Single-gate swing of a double-gate film: limits and scaling

1. Model and conventions

An undoped semiconductor film of permittivity ε fills 0 ≤ x ≤ t. Gate 1 (front) faces surface 1, at x = 0, across an oxide of thickness tox1 and permittivity εox1. Gate 2 (back) faces surface 2, at x = t, across an oxide with tox2 and εox2. The semiconductor-equivalent thicknesses of the oxides and of the whole stack are

T1 = ε tox1/εox1,   T2 = ε tox2/εox2,   D = t + T1 + T2.

T without an index is the temperature, k is Boltzmann's constant and q > 0 is the elementary charge. N is the number of electrons per unit area at the source end. Their mean position xc, the centroid, is measured from surface 1.

Four premises set the range of validity.

P1. The channel is long, so Poisson's equation is one-dimensional across the stack. Both gates are ideal conductors.
P2. There are no holes and no traps. The film is in weak inversion: the electron charge is left out of Poisson's equation until section 8 restores it to first order.
P3. The electrons obey Boltzmann statistics and occupy one parabolic band, with mass m across the film, between hard walls at x = 0 and x = t.
P4. The mobility μ is a constant.

We count the gate voltages U1 and U2 and the potential ψ(x) from a reference state in which the film is field-free and N = N0. Forward back bias means Δ = U2 − U1 > 0.

Let the electron quasi-Fermi potential V(y) rise from 0 at the source to Vd at the drain. By P1 and P2, ψ does not vary along the channel, so the local sheet density is N exp(−qV/kT). The drift–diffusion current in a channel of width W is I = qμWN exp(−qV/kT) dV/dy. Integration over the channel length Lg gives

I = (W/Lg) μ kT N [1 − exp(−qVd/kT)].

At fixed Vd the current is therefore proportional to N. The swing of gate 1, its voltage change per decade of current at fixed U2, is S1 = ln(10)/(∂ ln N/∂U1).

2. The swing from the centroid

The electric displacement is continuous, so each oxide acts as a layer of semiconductor of thickness T1 or T2. The potential is then a straight line from U1 at x = −T1 to U2 at x = t + T2. Inside the film,

ψ(x) = [U1 (t − x + T2) + U2 (x + T1)]/D,   F = −dψ/dx = −Δ/D.   (1)

A positive field F pushes electrons toward surface 1, and forward back bias pulls them toward surface 2.

For classical electrons N is proportional to ∫exp(qψ/kT) dx. For confined electrons it is proportional to Σ exp(−Eⱼ/kT), where Eⱼ are the subband edges, and the Hellmann–Feynman theorem makes ∂Eⱼ/∂U1 equal to the mean of −q ∂ψ/∂U1 in state j. In both cases differentiation gives

∂ ln N/∂U1 = (q/kT) ⟨∂ψ/∂U1⟩,

with the average taken over all electrons. By (1), ∂ψ/∂U1 = (t − x + T2)/D is linear in x, so its average is its value at the centroid. Hence

S1 = S0 (t + T1 + T2)/(t − xc + T2),   S0 = ln(10) kT/q.   (2)

The slope factor n = S1/S0 can be written

n = 1 + (T1 + xc)/(T2 + t − xc).   (3)

Thus n − 1 is the equivalent distance from the centroid to gate 1 divided by that to gate 2. Since 0 < xc < t,

nf < n < nb,   nf = D/(t + T2),   nb = D/T2.   (4)

The same steps for gate 2 give S2 = S0 D/(T1 + xc), so 1/S1 + 1/S2 = 1/S0: both gates moved together have the swing S0. Setting dN = 0 gives the back-gate coupling,

dU1/dU2 at constant N = −S1/S2 = −(n − 1).   (5)

The ability of gate 2 to shift the characteristic and the excess swing of gate 1 are thus the same number.

3. Dimensional analysis

We measure lengths in t and energies in kT. With s = x/t, four groups remain:

a = T1/t (front oxide)
b = T2/t (back oxide)
u = qFt/kT (field)
θ = E0/kT, with E0 = π²ħ²/(2mt²) (confinement)

The potential energy in units of kT is a constant plus us. Let eⱼ be the eigenvalues of −(θ/π²) d²/ds² + us with hard walls at s = 0 and s = 1, and let Z = Σ exp(−eⱼ). The reduced centroid ξ = xc/t and the slope factor are

ξ(u, θ) = −∂ ln Z/∂u,   n = (1 + a + b)/(1 − ξ + b).   (6)

Since qψ(0)/kT = qU1/kT − au, the density is

N/N0 = exp(qU1/kT − au) Z(u)/Z(0).   (7)

Four consequences follow.

• The swing depends on the two voltages through their difference, as u = −Δ/Uu. The voltage scale is Uu = (kT/q) D/t.
• Reflecting the film gives ξ(−u) = 1 − ξ(u). At zero field xc = t/2 for any θ, and n takes the value n0 = (1 + a + b)/(b + 1/2).
• The logarithm of the trace of an exponential is convex in a parameter that enters the exponent linearly. Hence ξ falls as u rises, and forward back bias raises S1.
• Scaling t, T1 and T2 by a common factor at fixed voltages leaves a, b and u unchanged and divides θ by the square of that factor. The classical swing is invariant under this scaling.

Our setting is a silicon film with t = 7 nm on a buried oxide with tox2 = 25 nm, at 300 K. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute). We assume tox1 = 1 nm, a relative permittivity of 3.9 for both oxides, a mass m of 0.9 free-electron masses and N0 = 10⁹ cm⁻². Results that rest on these assumed parameters belong to the model.

The lengths are T1 = 3 nm, T2 = 75 nm and D = 85 nm. The groups are a = 0.429, b = 10.7 and θ = 0.330, with Uu = 0.314 V. The thermal swing is S0 = 59.5 mV/decade, and (4) confines S1 between 61.7 and 67.5 mV/decade.

4. The field, for classical electrons

For θ → 0 at fixed u, Z is proportional to the integral of exp(−us) over the film, which is (1 − exp(−u))/u. Equation (6) gives

ξ = 1/u − 1/(exp(u) − 1).   (8)

Weak field, |u| ≪ 1. Expanding (8) gives ξ = 1/2 − u/12 + u³/720 − …. We define the centroid susceptibility χ by ξ = 1/2 − χu + O(u³), so its classical value is 1/12. For any χ, (6) becomes

n = n0 [1 − χu/(b + 1/2) + O(u²)].   (9)

Strong field, |u| ≫ 1. Let d be the distance of the centroid from the wall that attracts the electrons. Equation (8) gives d = ℓ − t exp(−|u|) + …, with the thermal length ℓ = kT/(q|F|). Putting xc = d or xc = t − d into (2) and expanding in d gives

n = nf [1 + d/(t + T2) + …] for F > 0,
n = nb [1 − d/T2 + …] for F < 0 and d ≪ T2.   (10)

Classically the bounds (4) are thus approached as 1/|Δ|.

Crossover. We place it where the centroid has moved halfway from the middle of the film to a wall, d = t/4. The root of (8) is |u| = 3.59, which in the setting is |Δ| = 1.13 V. At fixed t this bias is proportional to D.

A sweep of gate 1 also changes u. The rate is S1/Uu = ln(10)/(1 − ξ + b) per decade of current, or 0.205 at zero field in the setting. For b ≫ 1 the centroid therefore moves little within one decade.

5. Confinement

At zero field the states are √2 sin(jπs), with j = 1, 2, … and eⱼ = θj². The diagonal matrix elements of s are 1/2. The off-diagonal ones vanish for even j + p, and for odd j + p they are

sⱼₚ = −8jp/[π²(j² − p²)²].   (11)

Weak field. Second-order perturbation theory gives eⱼ = θj² + u/2 − cⱼu²/(2θ), where the sum over p ≠ j is

cⱼ = 2 Σ sⱼₚ²/(p² − j²) = (15 − π²j²)/(24π²j⁴).

The first-order shift is the same for all levels, so (6) yields

χ = Σ cⱼ exp(−θj²) / [θ Σ exp(−θj²)].   (12)

For θ ≫ 1 the two lowest levels give

χ = [c₁ + (c₂ − c₁) exp(−3θ) + …]/θ,   c₁ = 0.0217.

The leading displacement of the centroid is then −c₁qFt²/E0. It is proportional to mFt⁴ and independent of temperature.

For θ ≪ 1 we use the thermal wavelength λ = h/√(2πmkT) = 2t√(θ/π). The free-particle thermal density matrix is proportional to exp[−π(x − x′)²/λ²]. Subtracting its mirror image in the wall gives a density proportional to 1 − exp(−4πx²/λ²), and the missing part integrates to a layer of thickness λ/4. To first order in λ/t and λ/ℓ, the film is thus a classical one of width t − λ/2. The classical weak-field displacement is proportional to the square of the width, so

χ = (1/12) [1 − 2√(θ/π) + …].

The leading forms 1/12 and c₁/θ meet at θ = 12c₁ = 0.260. For the assumed mass at 300 K this is a thickness of 7.89 nm. The setting lies within a factor of two of this crossover in θ. Equation (12) gives χ = 0.0396, below both 1/12 and c₁/θ = 0.0657.

Strong field. The field sets the quantum length ℓq = [ħ²/(2mq|F|)]^(1/3) = t [θ/(π²|u|)]^(1/3). For ℓq ≪ t the low states are Airy functions bound to one wall. Measured from the band edge at that wall, their energies are zⱼq|F|ℓq, where −zⱼ are the zeros of Ai: z₁ = 2.34 and z₂ = 4.09.

These energies vary as |F|^(2/3), so the Hellmann–Feynman theorem puts state j at a mean distance (2/3)zⱼℓq from the wall. For ℓ ≪ ℓq ≪ t, Boltzmann weighting of the two lowest states gives

d = (2/3) ℓq {z₁ + (z₂ − z₁) exp[−(z₂ − z₁)ℓq/ℓ] + …}.   (13)

Equation (10) holds with this d, so the bounds (4) are now approached as |Δ|^(−1/3).

The classical distance ℓ equals the quantum distance (2/3)z₁ℓq at

|u| = π [3/(2z₁)]^(3/2)/√θ = 1.61/√θ.

The classical law d ≈ ℓ therefore needs the window 3.59 ≪ |u| ≪ 1.61/√θ. In the setting the upper end is 2.81, below the lower end, so the confined model has no such window.

For θ ≫ 1 the crossover d = t/4 follows from the first term of (13) as |u| ≈ (8z₁/3)³θ/π² = 24.6 θ. The corresponding bias is |Δ| ≈ 24.6 (E0/q) D/t. It scales as D/(mt³), whereas the classical crossover bias scales as TD/t.

6. The three thicknesses

In this section F is held fixed unless stated otherwise. A change of either oxide then leaves xc unchanged.

Front oxide. Equation (3) is linear in T1:

n − 1 = xc/(T2 + t − xc) + T1/(T2 + t − xc).

For T1 ≪ xc the first term is a floor that remains when the front oxide vanishes, and the relative correction is T1/xc. For T1 ≫ xc the second term leads, and the relative correction is xc/T1. The crossover T1 = xc corresponds to tox1 = 1.17 nm at zero field in the setting, where the floor is S1 = 62.2 mV/decade. The assumed front oxide is thinner than this crossover value. At zero field and under forward back bias, the centroid depth therefore contributes more to n − 1 than the front oxide does.

Back oxide. Expanding (3) in the two directions gives

n − 1 = [(T1 + xc)/T2] [1 − (t − xc)/T2 + …] for T2 ≫ t − xc,
n = (t + T1)/(t − xc) − T2 (T1 + xc)/(t − xc)² + … for T2 ≪ t − xc.

The crossover is T2 = t − xc. The setting is on the thick side, with (t − xc)/T2 = 0.0467 at zero field and less under forward back bias. If the voltages are held fixed instead of the field, u vanishes as T2 → ∞, and n − 1 tends to (T1 + t/2)/T2.

Thin film. As t → 0, u is proportional to t and χ stays bounded, so xc = t/2 + O(t²). For t ≪ T2 and weak field,

n = 1 + T1/T2 + t (T2 − T1)/(2T2²) + O(t²).

The limit is set by the ratio of the oxides. At zero field, thinning the film lowers the swing if T2 > T1 and raises it if T2 < T1.

Thick film. Let t be much larger than T1, T2 and, at nonzero field, d, with P2 still satisfied. Then d does not depend on t, and the limit depends on the sign of the field:

n = 1 + (T1 + d)/t + … for F > 0,
n = 2 + 2(T1 − T2)/t + … for F = 0,
n = (t + T1 + T2)/(T2 + d) for F < 0.

The swing tends to S0, tends to 2S0, or grows linearly with t. At zero field n is halfway between its thin and thick limits at t = 2T2. This crossover is 150 nm in the setting, so the film is on the thin side.

7. Temperature

We hold the voltages, the geometry and the material parameters fixed. Both u and θ then vary as 1/T.

At high temperature both are small, and (9) applies with χ → 1/12. Using S0 u = ln(10) Ft gives

S1 = n0 S0 − n0 ln(10) Ft/(12b + 6) + ….

The asymptote is a straight line in T with a constant offset, which is positive under forward back bias.

At low temperature, with N small enough for P2 and P3 to hold, the electrons collect in the lowest subband. Its centroid depends on u/θ, which does not contain T. The swing is then proportional to T, with the slope factor (3) taken at that centroid and a relative correction of order exp[−(E₂ − E₁)/kT].

In weak field the two regimes meet at θ = 12c₁, which is T = 381 K for the model film.

8. Electron density

We now restore the electron charge to first order. A sheet of charge −qN at x′, between gates at fixed voltages, lowers the potential at x by (qN/ε) g(x, x′), where

g(x, x′) = [min(x, x′) + T1] [t − max(x, x′) + T2]/D.

This function is linear on each side of the sheet, vanishes at both gates and changes slope by −1 at the sheet, as Gauss's law requires.

Let G be the average of g over the electron distribution in both arguments. The mean potential energy of an electron rises by q²NG/ε, so ln N falls below the value (7) by N/N*, where

N* = εkT/(q²G).

We take Vd ≪ kT/q, so that the density is uniform along the channel and the current remains proportional to N. Both N and G depend on U1. Differentiating, with ∂u/∂U1 = 1/Uu, gives the corrected swing at the same voltages,

S1′ = S1 {1 + (N/N*) [1 + (∂ ln G/∂u)/(1 − ξ + b)] + …}.

The expansion parameter is N/N*, and the crossover out of weak inversion lies at N ≈ N*.

If T2 ≥ t + T1, as in the setting, g is largest at x = x′ = t. Then G ≤ (t + T1)T2/D for any electron distribution. This gives N* ≥ 1.89 × 10¹¹ cm⁻² at every bias, and N0/N* ≤ 0.0053.

9. The setting under forward back bias

The classical columns below follow from (8) and (2). For the confined columns we diagonalise the operator of section 3 in the lowest 24 zero-field states, using (11), and apply (6). The last column is the front-gate voltage that keeps N = N0 for confined electrons. By (7) it is U1 = (kT/q) {au − ln[Z(u)/Z(0)]}. Centroids are in nm and swings in mV/decade.

Δ (V) | u | xc classical | S1 classical | xc confined | S1 confined | U1 (mV)
0 | 0 | 3.50 | 64.5 | 3.50 | 64.5 | 0
1 | -3.19 | 5.10 | 65.8 | 4.32 | 65.1 | -81.5
2 | -6.37 | 5.91 | 66.5 | 4.90 | 65.6 | -171.3
3 | -9.56 | 6.27 | 66.8 | 5.24 | 65.9 | -266.4

In each biased row confinement keeps the centroid farther from surface 2, so the confined swing is below the classical one. At Δ = 1 V the weak-field form, with χ from (12), gives xc = 4.38 nm. At Δ = 3 V the strong-field form (13) gives xc = 5.25 nm.

The row Δ = 2 V corresponds to a back-gate voltage U2 = 1.83 V. Relative to zero field, this bias lowers the front-gate voltage for the same current by 171 mV and raises the swing by 1.2 mV/decade. The coupling (5) grows in magnitude from 0.0828 to 0.102. Placing the electrons at surface 1 would give nf − 1 = 0.0366, too small by a factor of 2.8 at this bias.

Reversing the sign of this Δ reflects the centroid to xc = 2.10 nm, and (2) then gives S1 = 63.3 mV/decade, against 65.6 mV/decade under forward bias.

Equation (2) turns the shift of the centroid into a swing for either sign of the bias, and the figure shows S1 against Δ in the setting, with t = 7 nm and T = 300 K. The classical and confined curves cross at the zero-field value of 64.5 mV/decade and move toward the upper bound of (4) under forward bias and the lower bound under reverse bias. The confined curve approaches the bounds more slowly, because confinement keeps the centroid farther from the wall that attracts the electrons.

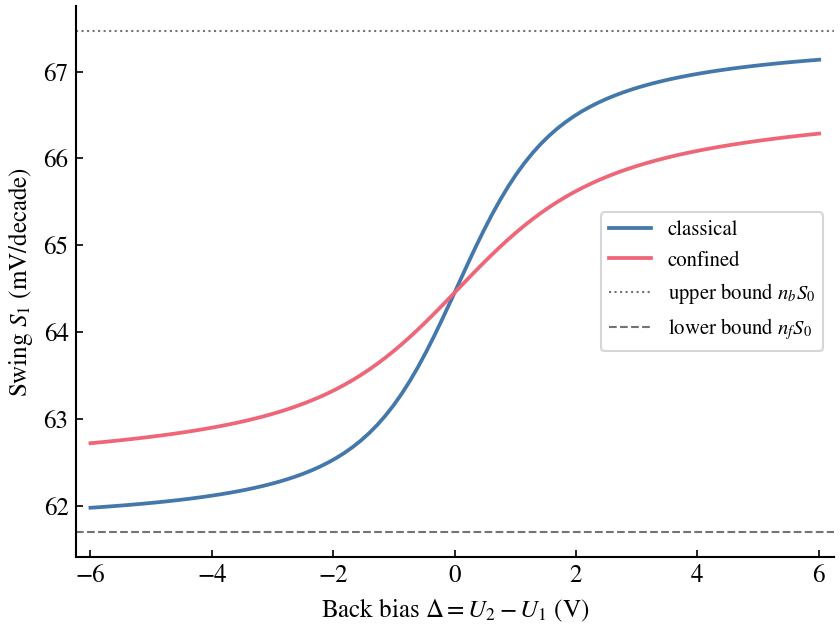

